Notes: how random adsorption of equal discs approaches jamming

The claim to derive: the missing coverage θ_J − θ(t) falls as t^(−1/2). The cause is a population of small gaps whose density per unit linear size stays finite as the size goes to zero. I write the premises first, because the exponent depends on them.

1. Premises and conventions

P1. The surface is flat, infinite, uniformly reactive and empty at t = 0. Each adsorbed precursor is a disc of diameter σ and footprint A = πσ²/4. The coverage θ is the mean fraction of the surface under discs.

P2. Disc centres attempt to land at random points, as a Poisson process with a constant rate F per unit area and time. An attempt succeeds if the new centre is at least σ away from every adsorbed centre. Otherwise the molecule leaves and changes nothing. Adsorbed discs neither move nor desorb.

A point where a centre may still land is called accessible. The accessible region is what remains after removing a circle of radius σ, the exclusion circle, around every adsorbed centre. A connected piece of the accessible region is a target.

I call a target simple if it meets four conditions:
(a) any two of its points are closer than σ;
(b) no accessible point outside it lies closer than σ to any of its points;
(c) it is bounded by arcs of three exclusion circles;
(d) it contains the point p equidistant from the three corresponding centres, and p lies inside the triangle of these centres.

P3. Let v(t) be the mean number, per unit area, of discs that will eventually land in accessible regions that are not simple targets at time t. I assume √t v(t) → 0 as t → ∞.

P4. Let w(s, c₁, c₂, c₃) ds d²c₁ d²c₂ d²c₃ be the expected number of simple targets born between s and s + ds with their three centres in the stated area elements. Each unordered triple is counted once. I assume that w is bounded by a function W(s) with a finite integral over all times. I also assume that w has a limit as the target shrinks to a point, and that this limit is positive for a set of triples and birth times of nonzero measure.

P3 and P4 are regularity premises about the history of the layer. What follows from them is the power of t and its prefactor.

2. Missing coverage as a count of targets

A disc landing in a simple target closes all of it, by (a). A disc landing elsewhere cannot cut it, by (b). So a simple target stays unchanged until it receives exactly one disc. It has a positive area a, hence a positive filling rate Fa, and is filled eventually with probability one.

Coverage never decreases and is bounded by one, so it has a limit θ_J. With n(t) the mean number of simple targets per unit area at time t, counting the discs still to come gives

θ_J − θ(t) = A [n(t) + v(t)].   (1)

By P3 the second term cannot contribute at order t^(−1/2). The task is therefore to find n(t).

3. One length measures the size of a small target

Let the three centres be c₁, c₂, c₃. Their common distance from p is the circumradius ρ of their triangle. I write

c_i = p + ρ u_i,   u_i = (cos φ_i, sin φ_i),   ρ = σ + h.

The accessibility of p requires h ≥ 0, and a target of nonzero size has h > 0. Six coordinates of the centres have become two for the position p, three for the directions φ_i, and one for the size h.

I need the volume element of this change of variables. Let τ_i = (−sin φ_i, cos φ_i). Then

u_i · dc_i = u_i · dp + dρ,
τ_i · dc_i = τ_i · dp + ρ dφ_i.

Rotating the two components of each dc_i leaves the absolute value of the determinant unchanged. Each dφ_i occurs in one tangential equation, with coefficient ρ, so the three of them give a factor ρ³. The radial equations leave the determinant with rows (cos φ_i, sin φ_i, 1). Its value, for directions numbered anticlockwise, is

D = sin(φ₂ − φ₁) + sin(φ₃ − φ₂) + sin(φ₁ − φ₃).

Therefore

d²c₁ d²c₂ d²c₃ = (σ + h)³ D dh dφ₁ dφ₂ dφ₃ d²p.   (2)

D is twice the area of the triangle with corners u₁, u₂, u₃, so it is positive for distinct directions. The essential point is that (2) contains no factor that vanishes as h → 0.

Because the surface is statistically homogeneous, w does not depend on p. Per unit surface area, the birth density in time, size and direction is

b(s, h, φ) = w (σ + h)³ D,   (3)

where φ stands for all three directions. The limit b₀(s, φ) at h → 0 exists by P4, and its integral is positive.

4. Area of a small target

Let α₁, α₂, α₃ be the angular gaps between neighbouring directions u_i. They add up to 2π. Since p lies inside the triangle of centres, each gap is smaller than π.

I look from p along a ray at angle δ to the nearest u_i, so that δ is at most half of a gap. The ray meets the exclusion circle at a distance r satisfying

r² − 2rρ cos δ + ρ² − σ² = 0.

The first encounter is the smaller root,

r = ρ cos δ − √(σ² − ρ² sin² δ).   (4)

The product of the two roots does not depend on δ, while their sum falls as δ grows. So the smaller root grows with δ, and the circle nearest in angle is the one met first. For fixed gaps below π and sufficiently small h, the square root in (4) is real for every ray.

At h = 0, equation (4) gives r = 0. Its derivative with respect to h at that point is

cos δ + sin² δ / cos δ = 1/cos δ.

Hence r = h/cos δ to first order in h. Each gap α_i consists of two halves, each contributing the sector area ½∫r² dδ. Adding the sectors,

a = h² Σ_i ∫₀^(α_i/2) dδ / cos² δ = S h² to leading order,

S = tan(α₁/2) + tan(α₂/2) + tan(α₃/2).   (5)

The half-gaps add up to π, and the tangent is convex between 0 and π/2. Jensen's inequality therefore gives S ≥ 3 tan(π/3) = 3√3, with equality for three equal gaps.

I also need a lower bound that holds before the small-h limit. Every point within h of p is at least σ away from each of the three centres. No fourth exclusion circle cuts this neighbourhood, since it would add another arc to the boundary. The target therefore contains a disc of radius h, and

a ≥ πh².   (6)

5. Survival and the long-time limit

Once a simple target is born at time s, later landing attempts inside it form a Poisson process with rate Fa, independent of the past. It survives until t with probability exp[−Fa(t − s)]. Thus

n(t) = ∫₀ᵗ ds ∫dφ ∫dh b(s, h, φ) exp[−Fa(t − s)].   (7)

I split the births at s = t/2.

Late births. Every simple target born after t/2 comes from accessible area that was not a simple target at t/2, and it will receive one disc. The number of these targets is therefore at most v(t/2). By P3, √t v(t/2) → 0, so late births do not affect the leading term.

Early births. I set h = y/√t. The corresponding part of √t n(t) is

∫₀^(t/2) ds ∫dφ ∫dy b(s, y/√t, φ) exp[−F a(y/√t, φ)(t − s)].

For fixed s, y and φ, equation (5) gives a(y/√t, φ)(t − s) → S y². The integrand tends to b₀(s, φ) exp(−FSy²).

To exchange the limit and the integrals I need an integrable bound. Since t − s ≥ t/2, inequality (6) makes the exponential at most exp(−πFy²/2). A simple target contains a disc of radius h, while its points are closer than σ to one another. So h is at most σ/2, and (σ + h)³ is bounded. D is bounded as well, and so is the range of directions. Hence b is at most a constant times W(s), which is integrable by P4. Dominated convergence applies.

The remaining Gaussian integral is

∫₀^∞ exp(−FSy²) dy = ½ √(π/(FS)).

Therefore

√t n(t) → ½ √(π/F) ∫₀^∞ ds ∫dφ b₀(s, φ)/√S.   (8)

Combining (1), (8) and P3,

θ_J − θ(t) ≃ G t^(−1/2),

G = (A/2) √(π/F) ∫₀^∞ ds ∫dφ b₀(s, φ)/√S.   (9)

The symbol ≃ means that the ratio of the two sides tends to one as t → ∞. P4 makes G finite and positive, so the power −1/2 is established under P1 to P4.

6. What fixes the exponent

Small target area alone does not fix the power. To see this, I take targets of one shape, all present at the start of the count, with a density Bh^q in h and q > −1. The number left after a time t is

B ∫₀^∞ h^q exp(−FSth²) dh = (B/2) Γ((q + 1)/2) (FSt)^(−(q+1)/2).   (10)

These targets also have areas reaching down to zero, yet their power of t changes with q. The geometry in (2), together with the finite limit of w, gives q = 0 and hence t^(−1/2).

All three curves start from the same height at h = 0. They show the density in h of the targets that remain, divided by B, for q = 0 and fixed F and S, at a reference time t₀ and after two successive fourfold increases of the time; sizes are in units of 1/√(FSt₀). Each fourfold increase halves the width of the curve, and with it the number of targets left.

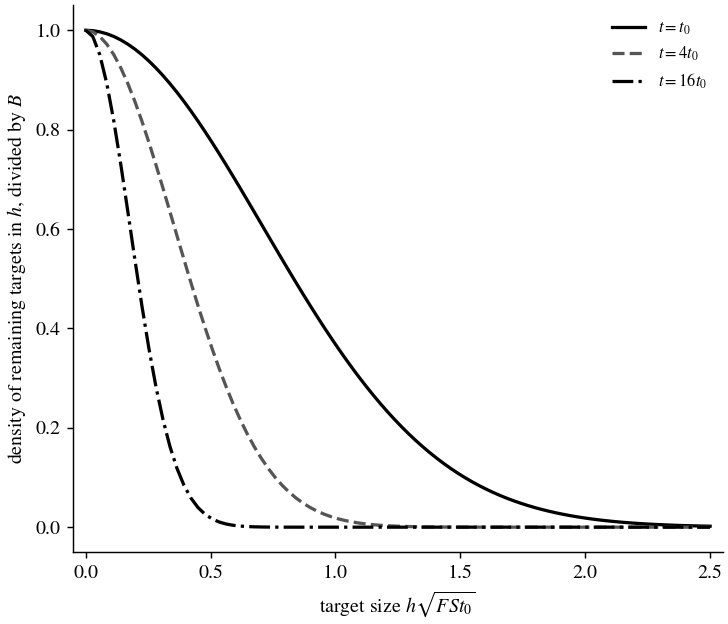

The same fact can be written in terms of area. With a = Sh², a constant density B in h becomes the density B/(2√(Sa)) in a. The density per unit area of target therefore diverges as a^(−1/2), although the density per unit length is finite.

Two consequences of the leading law are useful for exposure times. Halving the missing coverage takes four times the exposure. And if θ₁ and θ₂ are the coverages after exposures t and kt with k > 1, both described by the leading law, then eliminating G gives

θ_J = (√k θ₂ − θ₁)/(√k − 1).   (11)

7. Numerical illustration: a zirconium precursor on a hydroxylated oxide

I take a model of dimethyl-bis(cyclopentadienyl)zirconium on hydroxylated zirconia. In the model, ligand exchange fixes each precursor where it reacts, and the remaining ligands block a circular footprint. The surface satisfies P1 to P4. The footprint diameter is an assumed 0.8 nm, so A = 0.503 nm².

For the landing rate I use the Hertz–Knudsen law for an ideal gas in thermal equilibrium, multiplied by a constant reaction probability β per arrival:

F = βP/√(2πmk_BT).

An arrival that could react still needs an accessible centre position. The conditions are P = 1 Pa, T = 523 K and m = 251.5 amu, and I assume β = 0.001. This gives F = 7.26 nm⁻² s⁻¹.

The amplitude also needs the density of small targets. I write

N = ∫₀^∞ ds ∫dφ b₀(s, φ)

and assume N = 2 nm⁻³. The unit is a number per surface area and per length h.

For the shapes, I assume that the limit of w is the same for all directions allowed by non-overlap. Two neighbouring centres are 2ρ sin(α_i/2) apart. As h → 0, the condition that this is at least σ becomes α_i ≥ π/3. The allowed gaps thus run from π/3 to π, and (3) weights them with D = sin α₁ + sin α₂ + sin α₃. The shape average is

μ = ∫∫ D S^(−1/2) dα₁ dα₂ / ∫∫ D dα₁ dα₂.

For a fixed α₁, the allowed interval of α₂ has length α₁ when α₁ lies between π/3 and 2π/3, and length 4π/3 − α₁ when it lies between 2π/3 and π. By the symmetry among the gaps, the denominator is three times the integral of sin α₁ weighted with this length, which is 3(π + √3)/2. Integrating the numerator numerically gives μ = 0.347.

Equation (9) now reads

G = (A N μ/2) √(π/F) = 0.115 s^(1/2).

After an exposure of 10 s, the leading term leaves a missing coverage of 0.0363, as a fraction of the whole surface. For a missing coverage ε, the required exposure is

t_ε = (G/ε)² = (π/(4F)) (A N μ/ε)².

With ε = 0.01, the model requires t_ε = 132 s. Reaching half that missing coverage takes 526 s.